Appendix. The winding-number sum for a particle on a ring

1. Premises and conventions

A nonrelativistic particle of mass μ moves on a circle of radius a. Its position is an angle φ, the values φ and φ + 2π denote the same point, and its moment of inertia is I = μa². The derivation rests on three premises.

(i) The angle is the single degree of freedom, and no potential acts along the ring. The Lagrangian and the Hamiltonian are

L = (I/2)(dφ/dt)²,   H = −(ħ²/(2I)) ∂²/∂φ².   (A1)

A magnetic flux through the ring is added in Section 6 and is absent in all other sections.

(ii) Wave functions are square integrable on the circle, with scalar product ⟨χ|ψ⟩ = ∫ χ*ψ dφ taken from 0 to 2π. The functions on which H acts, and their first derivatives, have period 2π.

(iii) The elapsed time T is a complex number with Im T < 0. Evolution over a real time is defined as the limit Im T → 0 from below, taken after the propagator has been applied to a wave function.

It follows from (iii) that the dimensionless variable

z = iħT/I   (A2)

has Re z > 0. Square roots are principal values, with positive real part. In the limit of real T > 0 this convention gives √z = exp(iπ/4) √(ħT/I). Sums without stated limits run over all integers.

The propagator K is the kernel of the evolution operator exp(−iHT/ħ):

ψ(φ″,T) = ∫ K(φ″ − φ′,T) ψ(φ′,0) dφ′,   (A3)

where the integral covers one period. The kernel depends on the difference of the two angles because H commutes with rotations of the ring. As an argument of K, the letter φ stands for this difference. We write K(φ; z), with a semicolon, for the same function expressed through z.

2. The sum over angular momenta

The function exp(imφ) is an eigenfunction of the angular momentum −iħ ∂/∂φ with eigenvalue ħm. Premise (ii) requires exp(2πim) = 1, so m is an integer. Differentiating twice gives the normalized eigenfunctions and the eigenvalues of H:

u_m(φ) = exp(imφ)/√(2π),   E_m = ħ²m²/(2I).   (A4)

By Fourier's theorem the u_m form a complete orthonormal set. The evolution operator multiplies u_m by exp(−iE_m T/ħ), which equals exp(−zm²/2) by (A2). Expanding the initial state in the u_m, evolving each term and comparing with (A3) gives

K(φ; z) = Σ_m u_m(φ″) u_m*(φ′) exp(−zm²/2)
        = (1/2π) Σ_m exp(imφ − zm²/2).   (A5)

The exponential in the last sum has modulus exp(−m² Re z/2). On any compact subset of the half-plane Re z > 0, the series and all its term-by-term derivatives therefore converge uniformly, by the Weierstrass test. Hence K is smooth in φ and analytic in z. Replacing m by −m shows that K is even in φ, and pairing the terms m and −m shows that it is real for real z.

When two series (A5) are multiplied and integrated over an intermediate angle φ₁, orthonormality removes the cross terms. The result is the composition law

∫ K(φ − φ₁; z₁) K(φ₁; z₂) dφ₁ = K(φ; z₁ + z₂),   (A6)

with the integral taken over one period.

3. The path integral on the line

Let x be a coordinate on the whole real line, with the Lagrangian (I/2)(dx/dt)². All integrals in this section run over that line. Define

G(x; z) = (2πz)^(−1/2) exp(−x²/(2z)).   (A7)

Since Re(1/z) = Re z/|z|² is positive, the modulus of G is a decaying Gaussian in x. Its Fourier transform, for real κ, is

F(κ) = ∫ G(x; z) exp(−iκx) dx = exp(−zκ²/2).   (A8)

To prove (A8), first take z real and positive. The Gaussian integral gives F(0) = 1. From (A7), xG = −z ∂G/∂x. Differentiating under the integral sign and integrating by parts, we obtain

dF/dκ = −i ∫ xG exp(−iκx) dx = iz ∫ (∂G/∂x) exp(−iκx) dx = −zκF.

The solution with F(0) = 1 is exp(−zκ²/2). Both sides of (A8) are analytic in z for Re z > 0, so the identity theorem extends the equality to that half-plane.

Equation (A8) says that convolution with G multiplies the plane wave exp(iκx) by exp(−zκ²/2). This is the evolution factor for the energy ħ²κ²/(2I), so G is the propagator on the line. The product of two transforms (A8) is the transform with the two values of z added, and the convolution theorem gives

∫ G(x − y; z₁) G(y; z₂) dy = G(x; z₁ + z₂).   (A9)

Divide T into N steps Δt = T/N, and fix the end points x₀ and x_N. Applying (A9) N − 1 times yields

G(x_N − x₀; z) = ∫ dx₁ … dx_(N−1) Π_j G(x_j − x_(j−1); z/N),   (A10)

where j runs from 1 to N. By (A2) and (A7) the integrand is

[I/(2πiħΔt)]^(N/2) exp(iS/ħ),   S = Σ_j I (x_j − x_(j−1))²/(2Δt),   (A11)

the prefactor being the Nth power of the principal square root. The quantity S is the action of the path that passes through the points x_j and moves uniformly between them. For complex T such a path is parametrized by the real fraction t/T of the elapsed time. Thus (A10) is the time-sliced path integral on the line. Its value is the same for every N, so the limit N → ∞ exists and equals G.

4. Paths on the ring and their winding numbers

Choose the end points φ′ and φ″ in the interval [0, 2π). A continuous path on the ring that starts at φ′ determines a unique continuous real function x(t) that starts at φ′ and agrees with the position modulo 2π. This function is called the lift of the path. If the path ends at φ″, its lift ends at

x(T) = φ″ + 2πn   (A12)

for some integer n, the winding number. For a closed path, n is the net number of turns in the direction of increasing angle.

Two paths with the same end points and the same n can be deformed into each other: a linear interpolation between their lifts keeps both ends fixed and projects to a continuous family of paths on the ring. Two paths with different n cannot, because x(T) changes continuously in a deformation and (A12) confines it to a discrete set. The paths from φ′ to φ″ therefore fall into classes labelled by n.

The equation of motion of (A1) is d²x/dt² = 0. Each class contains one solution, the uniform motion x(t) = φ′ + (φ + 2πn)t/T, where φ = φ″ − φ′. Its action is

S_n = (I/2) [(φ + 2πn)/T]² T = I(φ + 2πn)²/(2T).   (A13)

We now construct the sliced path integral on the ring. Let φ₀ = φ′ and φ_N = φ″, and let the intermediate angles φ_j range over [0, 2π). A uniform step from φ_(j−1) to φ_j can sweep any of the angles φ_j − φ_(j−1) + 2πk_j, with k_j an integer. We give each such step the weight that it has on the line, and we sum over all choices:

W = ∫ dφ₁ … dφ_(N−1) Σ_(k₁) … Σ_(k_N) Π_j G(φ_j − φ_(j−1) + 2πk_j; z/N).   (A14)

Equation (A14) is the definition of W. Section 5 proves that W equals the propagator K.

To evaluate it, introduce the partial sums and the lifted positions

n_j = k₁ + … + k_j,   x_j = φ_j + 2πn_j,   x₀ = φ′.   (A15)

The map from (k₁, …, k_N) to (n₁, …, n_N) is a bijection of the integer lattice, with inverse k_j = n_j − n_(j−1) and n₀ = 0. The sums may therefore be taken over the n_j independently. In the new variables the argument of the jth factor in (A14) is x_j − x_(j−1).

For each j < N, the intervals [2πn_j, 2πn_j + 2π) cover the real line without overlap. The sum over n_j and the integral over φ_j thus combine into one integral of x_j over the line. The last integer, n = n_N, has no accompanying integral. It remains as a sum, and by (A12) it is the winding number of the whole path.

These rearrangements are allowed by Fubini's theorem. Indeed, if every factor is replaced by its modulus, the same steps give a convolution of real Gaussians, which is a Gaussian in φ + 2πn and has a finite sum over n.

At fixed n, what remains is the line integral (A10) with x_N − x₀ = φ + 2πn. Therefore

W(φ; z) = Σ_n G(φ + 2πn; z) = √(I/(2πiħT)) Σ_n exp(iS_n/ħ).   (A16)

The number of slices has dropped out, so (A16) is also the limit N → ∞. Each class contributes the exponential of its classical action, multiplied by a prefactor that is common to all classes.

5. Poisson resummation

The terms of (A16) and their derivatives decay as Gaussians in n, multiplied by polynomials, uniformly for φ in a bounded interval. Hence W is smooth in φ. Replacing φ by φ + 2π shifts the summation index by one, so W has period 2π. A smooth periodic function equals its Fourier series:

W(φ; z) = Σ_m c_m exp(imφ),   c_m = (1/2π) ∫ W(φ; z) exp(−imφ) dφ,   (A17)

with the integral taken from 0 to 2π.

Insert (A16) into c_m. Uniform convergence allows the sum and the integral to be exchanged. In the nth term substitute x = φ + 2πn. Since m and n are integers, exp(−imφ) = exp(−imx), and the integrand becomes G(x; z) exp(−imx) on the interval from 2πn to 2π(n + 1). These intervals join into the real line, and (A8) with κ = m gives

c_m = F(m)/(2π) = (1/2π) exp(−zm²/2).   (A18)

The passage from (A16) to (A18) is Poisson's summation formula applied to G. The coefficients (A18) are those of (A5), so W = K. Restoring T through (A2), we have the result

K(φ,T) = Σ_n √(I/(2πiħT)) exp[iI(φ + 2πn)²/(2ħT)]
       = (1/2π) Σ_m exp[imφ − iħm²T/(2I)].   (A19)

Under premises (i) to (iii), both series converge absolutely and are equal for every real φ and every T with Im T < 0. The first is a sum over winding numbers, and the second is a sum over angular momenta.

The identity can be expressed through the Jacobi theta function, for which we use the convention

ϑ(u|τ) = Σ_m exp(iπτm² + 2imu),   Im τ > 0.   (A20)

Put u = φ/2 and τ = iz/(2π) = −ħT/(2πI). Then Im τ = Re z/(2π) is positive and iπτ = −z/2, so the second series of (A19) is

K(φ,T) = (1/2π) ϑ(φ/2 | −ħT/(2πI)).   (A21)

In the first series, expand the square:

K(φ; z) = (2πz)^(−1/2) exp(−φ²/(2z)) Σ_n exp(−2π²n²/z − 2πnφ/z).

The definitions of u and τ give four relations:

(2πz)^(−1/2) = (−iτ)^(−1/2)/(2π),   −φ²/(2z) = −iu²/(πτ),
−2π²/z = iπ(−1/τ),   2πφ/z = 2iu/τ.

After the replacement n → −n, the remaining sum is ϑ(u/τ | −1/τ). Equating the two forms of K, we obtain

ϑ(u|τ) = (−iτ)^(−1/2) exp(−iu²/(πτ)) ϑ(u/τ | −1/τ).   (A22)

The exchange of winding numbers for angular momenta is thus Jacobi's transformation τ → −1/τ.

6. Magnetic flux and the thermal trace

Let the particle carry a charge q, and let a static flux Φ thread the ring, counted positive by the right-hand rule with respect to increasing φ. We use SI units and the gauge in which the tangential vector potential on the ring has the constant value Φ/(2πa). The Lagrangian gains the term

q [Φ/(2πa)] a dφ/dt = ħf dφ/dt,   f = qΦ/(2πħ).   (A23)

The canonical momentum is p_φ = I dφ/dt + ħf, and the Hamiltonian is (p_φ − ħf)²/(2I). Premise (ii) is unchanged, so the eigenfunctions are still the u_m, now with energies ħ²(m − f)²/(2I).

The added term is a total time derivative. Along any path of winding number n it adds ħf(φ + 2πn) to the action. Its phase factor can therefore be taken outside the integrals over the intermediate positions, and the nth term of (A16) is multiplied by exp[if(φ + 2πn)].

The argument of Section 5 now applies to the function exp(ifx) G(x; z). By (A8), its Fourier transform at κ = m is F(m − f). The propagator K_f in the presence of the flux is therefore

K_f(φ; z) = Σ_n exp[if(φ + 2πn)] G(φ + 2πn; z)
          = (1/2π) Σ_m exp[imφ − z(m − f)²/2].   (A24)

The second line contains the energies just found, so the path sum again equals the kernel of the evolution operator. The flux changes the relative phase of neighbouring classes by 2πf.

For an inverse thermal energy β > 0, the choice T = −iħβ turns the evolution operator into exp(−βH), and z = βħ²/I is real and positive. The partition function Z is the integral of the diagonal kernel over the ring, Z = 2πK_f(0; z). Pairing n with −n in (A24) gives

Z = Σ_m exp[−βħ²(m − f)²/(2I)]
  = √(2πI/(βħ²)) Σ_n exp[−2π²In²/(βħ²)] cos(2πnf).   (A25)

The term n = 0 equals the classical partition function, which is the integral of exp(−βH) over φ and p_φ divided by 2πħ. This term does not depend on f. The flux dependence of Z is carried by the closed paths with n ≠ 0, and it has period 1 in f.

7. Real time and revivals

Return to f = 0. For real T ≠ 0, every term of the first series in (A19) has modulus √(I/(2πħ|T|)), and every term of the second has modulus 1/(2π). Neither converges as a series of numbers, and the limit must be taken as premise (iii) prescribes.

Let the initial state be a smooth periodic function, ψ(φ,0) = Σ_m g_m exp(imφ). Smoothness implies that Σ_m |g_m| is finite. For Re z > 0, either form of (A19) inserted in (A3) gives

ψ(φ,T) = Σ_m g_m exp(imφ − zm²/2).   (A26)

Each term is bounded by |g_m| throughout Re z ≥ 0. By dominated convergence, the limit Re z → 0 exists uniformly in φ and is obtained term by term. The two forms of (A19) agree before the limit, so they define the same distribution at real T. For a general square-integrable state, Σ_m |g_m|² is finite, and Parseval's theorem gives the same limit in norm.

A full revival is a real time T > 0 at which every state returns to itself up to a phase. This requires the factors exp(−iħm²T/(2I)) to be the same for all m. The factor for m = 0 is 1, so the factor for m = 1 requires ħT/(2I) to be a multiple of 2π. That condition is also sufficient, because m² is an integer. The first full revival therefore occurs at

T_rev = 4πI/ħ = 2πħ/E₁,   (A27)

and ψ(φ, T + T_rev) = ψ(φ,T) for every state.

Now take T = (p/r)T_rev, with positive integers p and r. The evolution factors become exp(−2πipm²/r). They have period r in m, since (m + r)² − m² = r(2m + r). A sequence of period r has the finite Fourier expansion

exp(−2πipm²/r) = Σ_l b_l exp(−2πilm/r),
b_l = (1/r) Σ_k exp[2πi(lk − pk²)/r],   (A28)

where l and k run from 0 to r − 1. To verify (A28), insert b_l and sum over l first. The geometric sum of exp[2πil(k − m)/r] equals r when k ≡ m modulo r and vanishes otherwise.

In (A26), the factor exp(−2πilm/r) shifts the argument of the initial state by 2πl/r. Hence

ψ(φ, pT_rev/r) = Σ_l b_l ψ(φ − 2πl/r, 0).   (A29)

At a rational fraction of T_rev the state is a finite superposition of rotated copies of the initial state. For p = 1 and r = 2, (A28) gives b₀ = 0 and b₁ = 1. For p = 1 and r = 4 it gives b₀ = (1 − i)/2, b₂ = (1 + i)/2 and b₁ = b₃ = 0. Thus

ψ(φ, T_rev/2) = ψ(φ − π, 0),
ψ(φ, T_rev/4) = [(1 − i)/2] ψ(φ,0) + [(1 + i)/2] ψ(φ − π, 0).   (A30)

8. A wave packet and the truncation of the sums

For a real parameter w > 0, take the initial state ψ(φ,0) = C K(φ; w). By (A16) it is a Gaussian proportional to exp(−φ²/(2w)), repeated with period 2π. Since K(φ; w) is real and even, (A6) gives the integral of its square as K(0; 2w). Normalization therefore fixes C² = 1/K(0; 2w).

For real T, put s = ħT/I. The Fourier coefficients of the packet are proportional to exp(−wm²/2), and (A26) multiplies them by exp(−ism²/2). Hence

ψ(φ,T) = C K(φ; w + is).   (A31)

The argument w + is has a positive real part, so both series converge for this state at every real time. One more use of (A6) gives the overlap ⟨ψ(0)|ψ(T)⟩ = C² K(0; 2w + is). The probability of return to the initial state is

P(T) = |K(0; 2w + is)|²/K(0; 2w)².   (A32)

The overlap of the initial packet with its copy rotated by π is the real number η = K(π; 2w)/K(0; 2w). Equations (A27) and (A30) then give

P(T_rev/4) = (1 + η²)/2,   P(T_rev/2) = η²,   P(T_rev) = 1.   (A33)

To evaluate (A32) with finite sums, we bound the omitted terms at φ = 0. Define

γ = Re z,   γ′ = 4π²γ/|z|².   (A34)

The mth term of the angular-momentum sum has modulus exp(−γm²/2)/(2π). The nth term of the winding sum has modulus exp(−γ′n²/2)/√(2π|z|). The winding terms fall off faster when |z| < 2π, and the angular-momentum terms fall off faster when |z| > 2π.

Keep the indices from −M to M. For j ≥ 0 we have (M + 1 + j)² ≥ (M + 1)² + 2(M + 1)j, so each of the two tails is bounded by a geometric series:

Σ_(|m|>M) exp(−γm²/2) ≤ B(γ),
B(γ) = 2 exp[−γ(M + 1)²/2]/(1 − exp[−γ(M + 1)]).   (A35)

The truncation error of K(0; z) is at most B(γ)/(2π) for the angular-momentum sum and at most B(γ′)/√(2π|z|) for the winding sum. The function B decreases as its argument grows, because its numerator falls and its denominator rises.

9. Numerical illustration: an electron on a semiconductor ring

Consider a model of one conduction electron confined to a ring in a two-dimensional semiconductor channel. The band is taken to be parabolic and isotropic, the motion across the ring is frozen, and spin, scattering and flux are omitted. Section 1 then applies with μ as the effective mass. The assumed parameters are a mass μ of 0.2 electron masses, a radius a = 10 nm and a packet parameter w = 0.1. All numbers below are those of this model.

The moment of inertia is I = 1.82 × 10⁻⁴⁷ kg m². Equation (A4) gives E₁ = 1.90 meV, and (A27) gives T_rev = 2.17 ps. The width parameter of the packet, measured along the ring, is a√w = 3.16 nm.

The table gives the return probability (A32), evaluated separately from the two series of (A19) with z = 2w + is and M = 30. The column P₀ is obtained by keeping the term n = 0 alone in the numerator, so that P₀ = 1/[2π|z| K(0; 2w)²]. The last column gives ρ = exp(−γ′/2), the modulus of each of the terms n = ±1 relative to the term n = 0.

T/T_rev    T (ps)    P, sum over m    P, sum over n    P₀        ρ
1/20       0.109     0.3032           0.3032           0.3033    1.14 × 10⁻⁴
1/10       0.217     0.1112           0.1112           0.1572    0.0873
1/4        0.543     0.5000           0.5000           0.0635    0.671
1/2        1.085     0           0           0.0318    0.905
1          2.171     1.0000           1.0000           0.0159    0.975

In every row γ = 2w, and the bound on the truncation error of K from the angular-momentum sum is 5.9 × 10⁻⁴³. For the winding sum, γ′ is smallest in the last row, where it equals 0.0500, and |z| ≥ 2w throughout. Inserting these two values gives a bound of 8.4 × 10⁻¹¹ for all rows.

The two series agree to all decimals shown. The overlap of opposite packets is η = 3.8 × 10⁻¹¹, and the last three rows reproduce (A33). At T_rev/20 the class n = 0 alone gives the return probability with a relative error of 4.4 × 10⁻⁴. At T_rev that class alone gives 0.0159, and the coherent sum over winding numbers raises this value by a factor of 62.8 to the full revival, P = 1.

The elapsed time T runs over one revival period in the figure, which compares the return probability (A32) for w = 0.1, summed over m with M = 30, with the results of keeping only n = 0 or only n = 0, ±1 in the numerator. The class n = 0 describes the initial decay but then continues to fall monotonically, and adding n = ±1 extends the agreement to somewhat later times. The later partial revivals and the full revival at T_rev require the interference of paths with higher winding numbers.

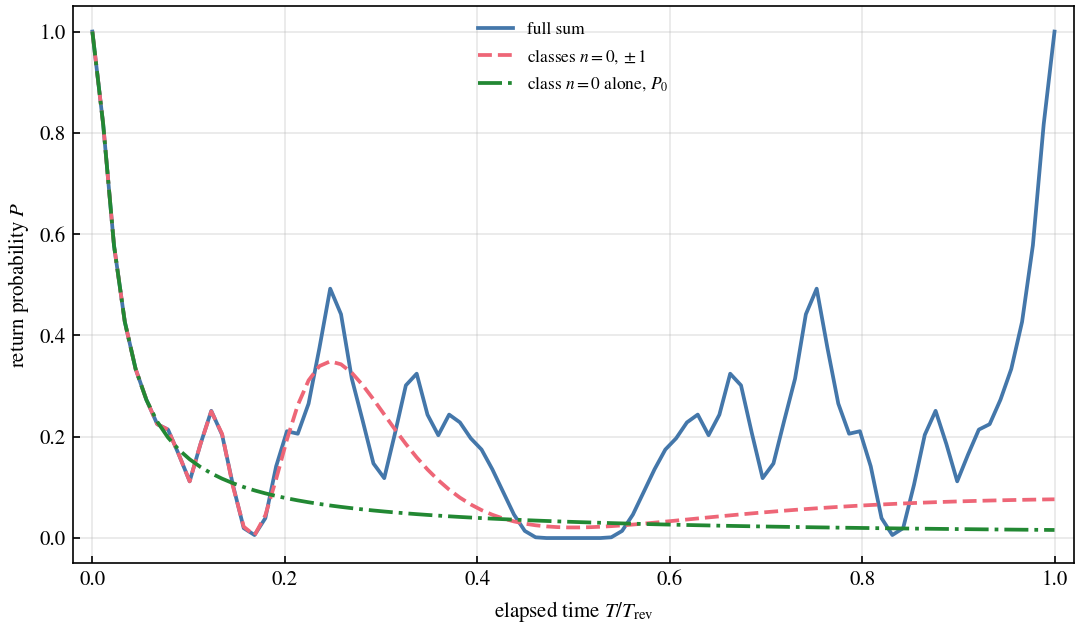

